# Lifetime of a quasi-bound inversion subband

An electron held against a gate oxide by the surface field is not in a true bound state when the gate offers empty states at the same energy. For a triangular well with surface field $F_s$, the escape rate of subband $i$ and the resulting gate current density are

$$\boxed{\frac{1}{\tau_i}=\frac{qF_s\,T(E_i)}{2\sqrt{2m_zE_i}},\qquad J=q\sum_i\frac{N_i}{\tau_i}}$$

Two derivations of the rate follow. The first tracks the phase of a wave over one round trip. The second divides an escaping flux by the charge stored in the well.

## Model and conventions

The oxide fills $-d<z<0$, the semiconductor lies at $z>0$ and the gate at $z<-d$. The elementary charge $q$ is positive. Energies are counted from the conduction-band edge at $z=0^+$, the bottom of the well, so the potential energy in the semiconductor is $qF_sz$. $F_s$ is a constant, positive magnitude, and the force on an electron points towards the oxide.

- The mass normal to the interface is $m_z$ in the semiconductor, $m_b$ in the oxide and $m_g$ in the gate. At each interface $\psi$ and $\psi'/m$ are continuous.
- States carry the time factor $e^{-iEt/\hbar}$. A state that decays as $e^{-t/\tau}$ in probability has the complex energy $E=E_i-i\hbar/(2\tau)$.
- $N_i$ is the sheet density of electrons in subband $i$, and $J$ is a magnitude.

$T(E)$ is the flux transmission of the oxide for a wave that arrives from a semiconductor whose band is flat at the well bottom. The wavenumber on that side is therefore

$$k=\frac{\sqrt{2m_zE}}{\hbar}.$$

Next to the wall the wave is written $A\,e^{-ikz}+B\,e^{ikz}$. The $A$ part runs towards the oxide, the $B$ part away from it. Both derivations take $T\ll1$.

## Route 1: phase of a round trip

**Reflection at the oxide.** The oxide turns $A$ into $B=rA$. Flux conservation gives $|r|^2=1-T$, so $r=\sqrt{1-T}\,e^{i\theta}$.

**Reflection at the field.** The wave leaving the wall climbs to the turning point $z_t=E/(qF_s)$ and comes back. In the WKB approximation it returns multiplied by $e^{i\varphi(E)}$, with

$$\varphi(E)=\frac{2}{\hbar}\int_0^{z_t}\sqrt{2m_z(E-qF_sz)}\,dz-\frac{\pi}{2}
=\frac{4\sqrt{2m_z}}{3\hbar qF_s}E^{3/2}-\frac{\pi}{2}.$$

The term $-\pi/2$ comes from the soft turning point. Differentiation gives

$$\hbar\frac{d\varphi}{dE}=\frac{2\sqrt{2m_zE}}{qF_s}\equiv t_0(E).$$

This is the classical round-trip time. The electron leaves the wall with momentum $\sqrt{2m_zE}$ and returns with the opposite momentum. A constant force $qF_s$ needs the time $t_0$ for that change.

**Closing the loop.** A quasi-bound state must reproduce itself after one round trip:

$$r\,e^{i\varphi(E)}=1.$$

The phases fix $E_i$ through $\varphi(E_i)+\theta(E_i)=2\pi n$ with integer $n$. The magnitudes cannot match at real energy, because $|r|<1$. Insert the complex energy, expand $\varphi$ to first order, and hold $r$ at its value at $E_i$:

$$i\varphi\!\left(E_i-\frac{i\hbar}{2\tau_i}\right)\approx i\varphi(E_i)+\frac{t_0(E_i)}{2\tau_i}.$$

The magnitude condition becomes

$$\sqrt{1-T}\;e^{t_0/(2\tau_i)}=1
\quad\Rightarrow\quad
\frac1{\tau_i}=-\frac{\ln(1-T)}{t_0}.$$

To first order in $T$, $-\ln(1-T)=T$. Hence $1/\tau_i=T(E_i)/t_0(E_i)$, which is the stated rate.

## Route 2: escaping flux over stored charge

**Balance.** Let $j$ be the probability flux into the gate. Integrating the continuity equation over oxide and semiconductor gives

$$\frac{1}{\tau_i}=\frac{j}{N_w+N_b},\qquad
N_w=\int_0^\infty|\psi|^2dz,\qquad N_b=\int_{-d}^0|\psi|^2dz.$$

The share $N_b$ stored in the oxide is dropped here and restored below.

**Flux.** By the definition of $T$,

$$j=T\,\frac{\hbar k}{m_z}|A|^2.$$

To leading order in $T$, $\psi$ can be chosen real in the well. From $\psi(0)=A+B$ and $\psi'(0)=ik(B-A)$, with the derivative taken on the semiconductor side,

$$|A|^2=|B|^2=\frac14\left[\psi(0)^2+\frac{\psi'(0)^2}{k^2}\right].$$

**Stored charge.** Multiply the Schrödinger equation in the well by $\psi'$ and integrate from 0 to infinity:

$$-\frac{\hbar^2}{2m_z}\int_0^\infty\psi''\psi'\,dz+qF_s\int_0^\infty z\,\psi\psi'\,dz=E_i\int_0^\infty\psi\psi'\,dz.$$

Since $\psi$ and $\psi'$ vanish far from the wall, the three terms are

$$\frac{\hbar^2}{4m_z}\psi'(0)^2,\qquad -\frac{qF_s}{2}N_w,\qquad -\frac{E_i}{2}\psi(0)^2.$$

Therefore

$$qF_sN_w=E_i\,\psi(0)^2+\frac{\hbar^2}{2m_z}\psi'(0)^2
=E_i\left[\psi(0)^2+\frac{\psi'(0)^2}{k^2}\right]=4E_i|A|^2.$$

The second step uses $E_i=\hbar^2k^2/(2m_z)$. The stored charge and the incident amplitude contain the same bracket, so the details of the wave function cancel.

**Ratio.** With $N_b$ dropped,

$$\frac1{\tau_i}=T\,\frac{\hbar k}{m_z}\,\frac{qF_s}{4E_i}
=\frac{qF_s\,T(E_i)}{2\hbar k}
=\frac{qF_s\,T(E_i)}{2\sqrt{2m_zE_i}}.$$

## From lifetime to gate current

Subband $i$ loses $N_i/\tau_i$ electrons per area and time. The sum over subbands, times $q$, is $J$. This step assumes that supply from the contacts holds each $N_i$ steady, that the gate states reached are empty, and that $T(E_i)$ serves for every in-plane wave vector in the subband.

## What each route assumes

| | Route 1: round-trip phase | Route 2: flux over charge |
|---|---|---|
| Shared premises | constant $m_z$ and $F_s$ in the well, $T\ll1$, no scattering in well or oxide | the same |
| Wave in the well | WKB phase, including $-\pi/2$ at the turning point | Schrödinger equation, without WKB |
| Oxide | $r$ held constant when the energy becomes complex | stored charge $N_b\ll N_w$ |
| Source of $t_0$ | energy derivative of a phase | integral identity for $N_w$ |

Route 2 shows that the rate does not rest on the WKB phase. It needs neither a high subband index nor a node of $\psi$ at the interface.

**Restoring the oxide charge.** Take a rectangular barrier of height $V_0$ above the well bottom, with $\kappa_i=\sqrt{2m_b(V_0-E_i)}/\hbar$ and $e^{-2\kappa_id}\ll1$. Then $N_b=\psi(0)^2/(2\kappa_i)$ and $\psi'(0)/\psi(0)=m_z\kappa_i/m_b$. The identity for $N_w$ gives

$$\rho_i=\frac{N_b}{N_w}=\frac{qF_s}{2\kappa_i\left[E_i+(m_z/m_b)(V_0-E_i)\right]},$$

and the rate is divided by $1+\rho_i$.

## Worked example: a model InGaAs channel under Al2O3

All material parameters here are assumed, so the results belong to the model. The assumed masses are $m_z=$ 0.045 $m_e$, $m_b=$ 0.3 $m_e$ and $m_g=m_e$, where $m_e$ is the free-electron mass. The assumed barrier is $V_0=$ 2.5 eV, and the gate band bottom is assumed to lie $U_g=$ 5 eV below the well bottom. The surface field is 0.02 V/nm and the oxide is 2 nm thick. A sheet of fixed positive charge at the interface is assumed to supply the whole surface field. The oxide field is then zero and the barrier is rectangular.

**Step 1: energies.** With $\ell=[\hbar^2/(2m_zqF_s)]^{1/3}=$ 3.49 nm, the well function is $\mathrm{Ai}(z/\ell-s)$ and $E=s\,qF_s\ell$. Matching it to a decaying wave in the oxide gives

$$\frac{\mathrm{Ai}'(-s)}{\mathrm{Ai}(-s)}=\frac{m_z}{m_b}\,\kappa\ell.$$

The two lowest roots are $s_1=$ 1.943 and $s_2=$ 3.716. A hard wall with $\psi(0)=0$ would put the first level at 163 meV instead of 135 meV.

**Step 2: transmission.** Set $v_s=\hbar k/m_z$, $v_b=\hbar\kappa/m_b$ and $v_g=\hbar k_g/m_g$, with $k_g=\sqrt{2m_g(E+U_g)}/\hbar$. A gate wave $t\,e^{-ik_g(z+d)}$ continues into the oxide as

$$\psi=t\left[\cosh\kappa(z+d)-i\frac{v_g}{v_b}\sinh\kappa(z+d)\right].$$

Matching at $z=0$ gives

$$A=\frac t2\left[\left(1+\frac{v_g}{v_s}\right)\cosh\kappa d+i\left(\frac{v_b}{v_s}-\frac{v_g}{v_b}\right)\sinh\kappa d\right].$$

Since $T=v_g|t|^2/(v_s|A|^2)$,

$$T=\frac{4v_sv_g}{(v_s+v_g)^2\cosh^2\kappa d+(v_b-v_sv_g/v_b)^2\sinh^2\kappa d}.$$

**Step 3: lifetimes.**

| Subband | $E_i$ (meV) | $t_0$ (fs) | $T(E_i)$ | $\tau_i$ (ns) |
|---|---|---|---|---|
| 1 | 135 | 26.3 | 1.12 × 10⁻⁷ | 236 |
| 2 | 259 | 36.4 | 1.97 × 10⁻⁷ | 185 |

The second subband strikes the oxide less often, since its round trip is longer. Its larger transmission outweighs this, and it has the shorter lifetime.

The second subband stays shorter-lived than the first over the whole range of surface fields plotted, and the ratio of the two lifetimes grows with the field. Both lifetimes fall as $F_s$ rises. The levels are recalculated at each field, while the oxide thickness of 2 nm, the barrier of 2.5 eV, the masses and $U_g$ are held fixed, and the interface charge is adjusted so that the oxide field remains zero.

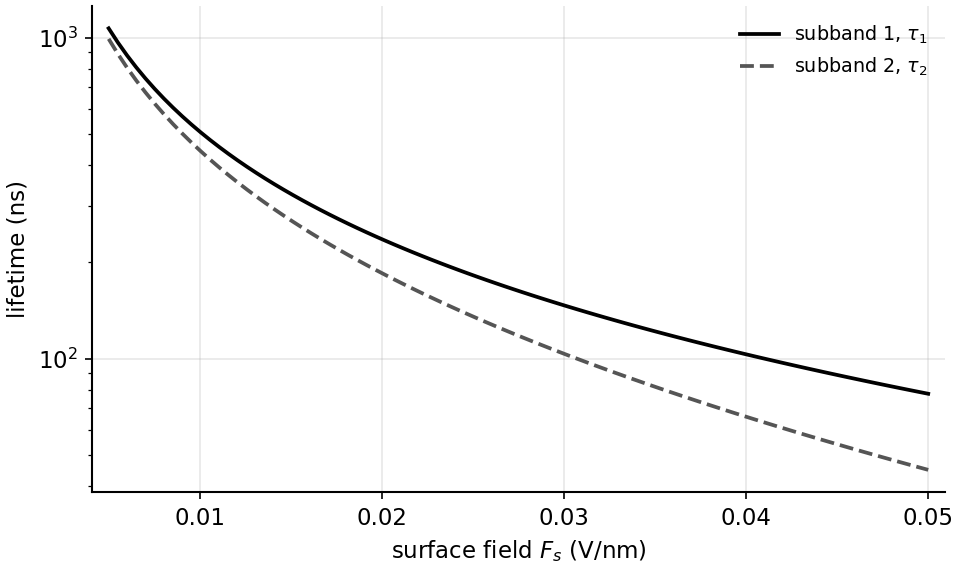

**Step 4: current.** For sheet densities $N_1=$ 5 × 10¹¹ cm$^{-2}$ and $N_2=$ 10¹⁰ cm$^{-2}$, the current density is $J=$ 0.348 A/cm$^2$. The second subband carries 2.49 % of it.

**Step 5: check by complex energy.** For the first subband $\rho_1=$ 0.00473, and the corrected rate is 4.221 × 10⁶ s$^{-1}$. As a comparison, the Airy function is matched to the oxide wave of step 2 at complex energy. One Newton step from the real root $s_1$ gives the rate $-2\,\mathrm{Im}E/\hbar=$ 4.221 × 10⁶ s$^{-1}$.

**Step 6: thickness for a tenfold longer lifetime.** For $e^{-2\kappa d}\ll1$, both hyperbolic squares in $T$ tend to $e^{2\kappa d}/4$, so $T\propto e^{-2\kappa d}$ at fixed energy. The first subband then lives ten times longer when the oxide grows by

$$\Delta d=\frac{\ln 10}{2\kappa_1},$$

which is 0.267 nm in this model.